\section*{Appendix: Vacancy diffusion with reversible dilute traps}

Mobile vacancies in a crystal are captured and released by fixed traps. The following symbols and premises hold throughout.
\begin{itemize}
\item $N_s$ is the density of free sites, meaning sites on which a vacancy is not bound to a trap. $C_t$ is the density of traps.
\item Each trap holds at most one vacancy, in any of $g$ bound configurations. Each of these lies an energy $E_b>0$ below a vacancy on a free site. Vibrational contributions are taken as equal in all configurations.
\item $c_f$ and $c_b$ are the densities of free and bound vacancies, and $c=c_f+c_b$. Free vacancies are dilute, $c_f\ll N_s$.
\item Traps and bound vacancies do not move. $C_t$, $N_s$ and the temperature $T$ are uniform.
\item $D$ is the diffusivity of free vacancies in the crystal that contains the traps, so the flux is $J=-D\,\partial c_f/\partial x$.
\end{itemize}

\subsection*{Problem 1: Occupation of a trap}
Free and bound vacancies are in local equilibrium. Find the probability $f$ that a trap is occupied, as a function of $c_f$.

\paragraph{Solution.}
Let $\mu$ be the chemical potential of vacancies, measured from the energy of a vacancy on a free site, and let $\lambda=\exp(\mu/k_BT)$. A free site has the grand partition function $1+\lambda$ and the mean occupation $\lambda/(1+\lambda)$. For $c_f\ll N_s$ this gives $\lambda=c_f/N_s$.

A trap has one empty state and $g$ occupied ones:
\begin{equation}
\Xi_t=1+g\lambda\,e^{E_b/k_BT}.
\end{equation}
Its mean occupation is
\begin{equation}
f=\lambda\frac{\partial\ln\Xi_t}{\partial\lambda}
=\frac{g\lambda\,e^{E_b/k_BT}}{1+g\lambda\,e^{E_b/k_BT}} .
\end{equation}
Inserting $\lambda=c_f/N_s$ yields
\begin{equation}
f=\frac{c_f}{c_f+K},\qquad K=\frac{N_s}{g}\,e^{-E_b/k_BT}.
\label{eq:occ}
\end{equation}
Half of the traps are filled when $c_f=K$.

\subsection*{Problem 2: Bound and free vacancies}
Find the ratio $c_b/c_f$, and its value when the traps are mostly empty.

\paragraph{Solution.}
Since $c_b=C_tf$ and $K/(c_f+K)=1-f$, Eq.~\eqref{eq:occ} gives
\begin{equation}
\frac{c_b}{c_f}=\frac{C_t}{c_f+K}=R\,(1-f),\qquad
R=\frac{C_t}{K}=\frac{gC_t}{N_s}\,e^{E_b/k_BT}.
\label{eq:R}
\end{equation}
For $f\ll1$ the ratio becomes the constant $R$, and $c=(1+R)\,c_f$. A sufficient condition follows from $f=c_b/C_t\le c/C_t$: the traps are mostly empty wherever $c\ll C_t$.

\subsection*{Problem 3: The effective diffusivity}
Vacancies are neither created nor destroyed inside the crystal. Derive the diffusion equation for the total density $c$, and find how partial filling of the traps changes its coefficient.

\paragraph{Solution.}
Capture and release leave $c$ unchanged, so conservation reads
\begin{equation}
\frac{\partial c}{\partial t}=-\frac{\partial J}{\partial x}
=\frac{\partial}{\partial x}\left(D\,\frac{\partial c_f}{\partial x}\right).
\end{equation}
In local equilibrium $c_f$ is a function of $c$, and the flux becomes $J=-D\,(dc_f/dc)\,\partial c/\partial x$. From $c=c_f+C_tc_f/(c_f+K)$,
\begin{equation}
\frac{dc}{dc_f}=1+\frac{C_tK}{(c_f+K)^2}=1+R\,(1-f)^2 .
\end{equation}
The local diffusivity of the total density is therefore
\begin{equation}
D_{\mathrm{loc}}=\frac{D}{1+R\,(1-f)^2}.
\label{eq:loc}
\end{equation}
Filling raises it. For mostly empty traps, $f\ll1$, it becomes independent of $c$:
\begin{equation}
\frac{\partial c}{\partial t}=D_{\mathrm{eff}}\frac{\partial^2c}{\partial x^2},\qquad
D_{\mathrm{eff}}=\frac{D}{1+\dfrac{gC_t}{N_s}\,e^{E_b/k_BT}} .
\label{eq:deff}
\end{equation}
The factor $1/(1+R)$ is the free fraction $c_f/c$. Because $R=C_t/K$, $D_{\mathrm{eff}}=D/2$ when $C_t=K$.

\subsection*{Problem 4: The condition for local equilibrium}
Let a free vacancy be captured at the rate $k_t$ and a bound one released at the rate $k_d$, with mostly empty traps. Find the decay rate of a slow density wave $\sin(qx)$ and its first correction to Eq.~\eqref{eq:deff}.

\paragraph{Solution.}
The two densities obey
\begin{equation}
\frac{\partial c_f}{\partial t}=D\frac{\partial^2c_f}{\partial x^2}-k_tc_f+k_dc_b,\qquad
\frac{\partial c_b}{\partial t}=k_tc_f-k_dc_b .
\end{equation}
A uniform equilibrium requires $k_t/k_d=c_b/c_f=R$. With both densities proportional to $\sin(qx)\,e^{-st}$ and $A=Dq^2$, the determinant condition is
\begin{equation}
s^2-(A+k_t+k_d)\,s+Ak_d=0 .
\end{equation}
The smaller root is
\begin{equation}
s=\tfrac12\left[A+k_t+k_d-\sqrt{(A+k_t+k_d)^2-4Ak_d}\,\right].
\end{equation}
Its expansion in $A$ reads
\begin{equation}
s=\frac{Ak_d}{k_t+k_d}-\frac{A^2k_tk_d}{(k_t+k_d)^3}+\dots
=D_{\mathrm{eff}}\,q^2\,(1-\delta+\dots),\qquad
\delta=\frac{Dq^2k_t}{(k_t+k_d)^2}.
\end{equation}
Local equilibrium thus requires $\delta\ll1$. The finite exchange rate slows the decay by the fraction $\delta$ to first order.

For traps that act as isolated absorbing spheres of radius $r_c$, Smoluchowski's steady capture law gives $k_t=4\pi r_cDC_t$. With $k_d=k_t/R$,
\begin{equation}
\delta=\frac{q^2}{4\pi r_cC_t}\left(\frac{R}{1+R}\right)^2,
\label{eq:delta}
\end{equation}
from which $D$ has cancelled.

\subsection*{Problem 5: The apparent activation energy}
Let $D=D_0\exp(-E_m/k_BT)$, with $D_0$, $E_m$, $E_b$, $g$, $C_t$ and $N_s$ independent of temperature. Find the slope of $\ln D_{\mathrm{eff}}$ against $1/k_BT$.

\paragraph{Solution.}
Let $\beta=1/k_BT$. Since $\partial R/\partial\beta=E_bR$,
\begin{equation}
E_{\mathrm{app}}=-\frac{\partial\ln D_{\mathrm{eff}}}{\partial\beta}
=E_m+\frac{R}{1+R}\,E_b .
\label{eq:app}
\end{equation}
The binding energy enters with the weight $R/(1+R)=c_b/c$, the bound fraction. $E_{\mathrm{app}}$ tends to $E_m$ for $R\ll1$ and to $E_m+E_b$ for $R\gg1$.

\subsection*{Problem 6: Vacancies and Sn in a Ge layer}
A model Ge layer of thickness $L=$ 100 nm is annealed at 400 $^\circ$C. It contains Sn at the uniform density $C_t=$ 5 × 10¹⁹ cm$^{-3}$. Each Sn atom is a fixed trap on a lattice site. The initial vacancy profile is $c=c_0\sin(\pi x/L)$ with $c_0=$ 5 × 10¹⁷ cm$^{-3}$, and both surfaces hold $c=0$.

The assumed model parameters are:
\begin{itemize}
\item a lattice site density $N_L=$ 4.4 × 10²² cm$^{-3}$;
\item $g=$ 4 bound configurations, with the vacancy on one of the four nearest neighbour sites of the Sn atom;
\item a binding energy $E_b=$ 0.5 eV;
\item a free-vacancy diffusivity $D=$ 10⁻¹⁰ cm$^2$/s at the annealing temperature;
\item a capture radius $r_c=$ 0.3 nm.
\end{itemize}
The neighbour shells of different Sn atoms do not overlap. Find $D_{\mathrm{eff}}$ and the decay time of the profile, and test the two conditions behind them.

\paragraph{Solution.}
Each Sn atom removes its own site and its four neighbours from the free sites:
\begin{equation}
N_s=N_L-(1+g)\,C_t .
\end{equation}
This gives $N_s=$ 4.38 × 10²² cm$^{-3}$. At $T=$ 400 K $+$ 273.15 K $=$ 673.15 K the thermal energy is $k_BT=$ 0.0580 eV, and Eqs.~\eqref{eq:occ} and \eqref{eq:R} give $K=$ 1.97 × 10¹⁸ cm$^{-3}$ and $R=$ 25.3.

Equation~\eqref{eq:deff} then yields $D_{\mathrm{eff}}=$ 3.80 × 10⁻¹² cm$^2$/s. Binding to Sn makes $D_{\mathrm{eff}}$ smaller than $D$ by the factor $1+R=$ 26.3.

The initial profile is the lowest mode that vanishes at both surfaces, with $q=\pi/L$. It keeps its shape and decays as $e^{-t/\tau}$, where
\begin{equation}
\tau=\frac{L^2}{\pi^2D_{\mathrm{eff}}} .
\end{equation}
The result is $\tau=$ 2.67 s. With the same $D$ and no binding, $R=0$, the decay time would be 0.101 s.

\emph{Mostly empty traps.} At the initial peak, $c_f$ follows from
\begin{equation}
c_f+\frac{C_tc_f}{c_f+K}=c_0 .
\end{equation}
The root gives an occupation $f=$ 0.96\%. By Eq.~\eqref{eq:loc} the local diffusivity at the peak exceeds $D_{\mathrm{eff}}$ by 1.9\%. Since $f$ increases with $c$, the excess is smaller everywhere else in the layer.

The total density $c$ is varied in the plot of $D_{\mathrm{loc}}$ and its limit $D_{\mathrm{eff}}$, with the temperature fixed at 400 $^\circ$C, $C_t=$ 5 × 10¹⁹ cm$^{-3}$, $E_b=$ 0.5 eV, $g=$ 4 and $D=$ 10⁻¹⁰ cm$^2$/s. The two curves nearly coincide up to the initial peak density $c_0=$ 5 × 10¹⁷ cm$^{-3}$. At higher density the traps fill, and $D_{\mathrm{loc}}$ rises from $D_{\mathrm{eff}}$ towards $D$, most steeply as $c$ approaches $C_t$.

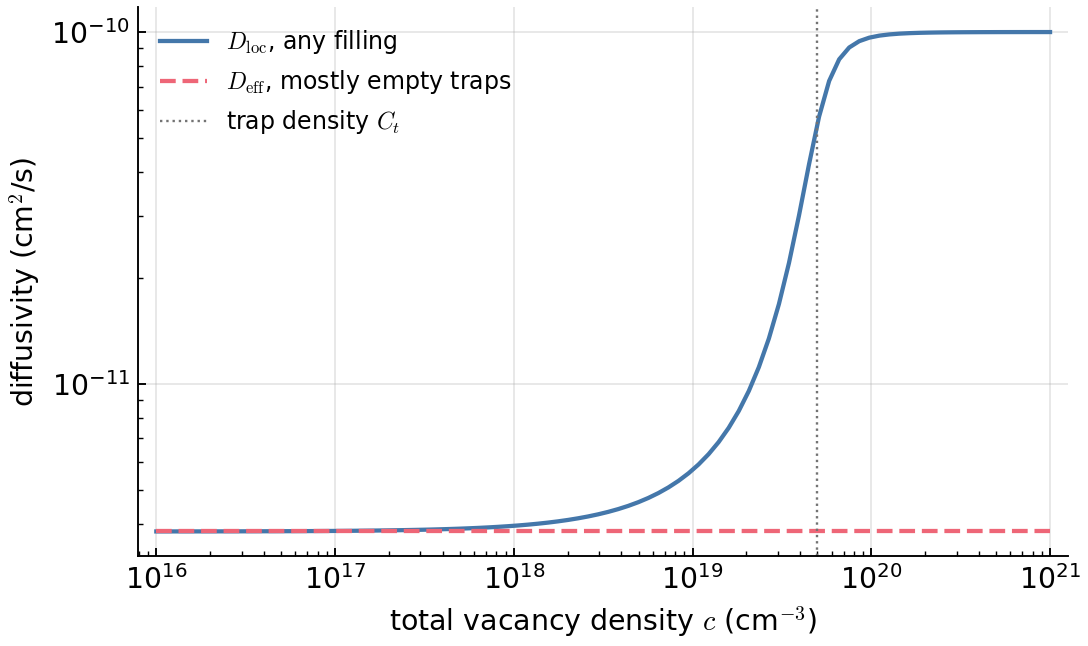

\emph{Local equilibrium.} Equation~\eqref{eq:delta} with $q=\pi/L$ gives $\delta=$ 0.48\%. The finite exchange rate lengthens the decay time by this fraction to first order.

\emph{Temperature dependence.} By Eq.~\eqref{eq:app}, binding to Sn adds 0.481 eV to the migration energy $E_m$ in $E_{\mathrm{app}}$ at this temperature, out of the full binding energy of 0.5 eV. The difference reflects the free fraction $1/(1+R)=$ 3.8\% of the vacancies.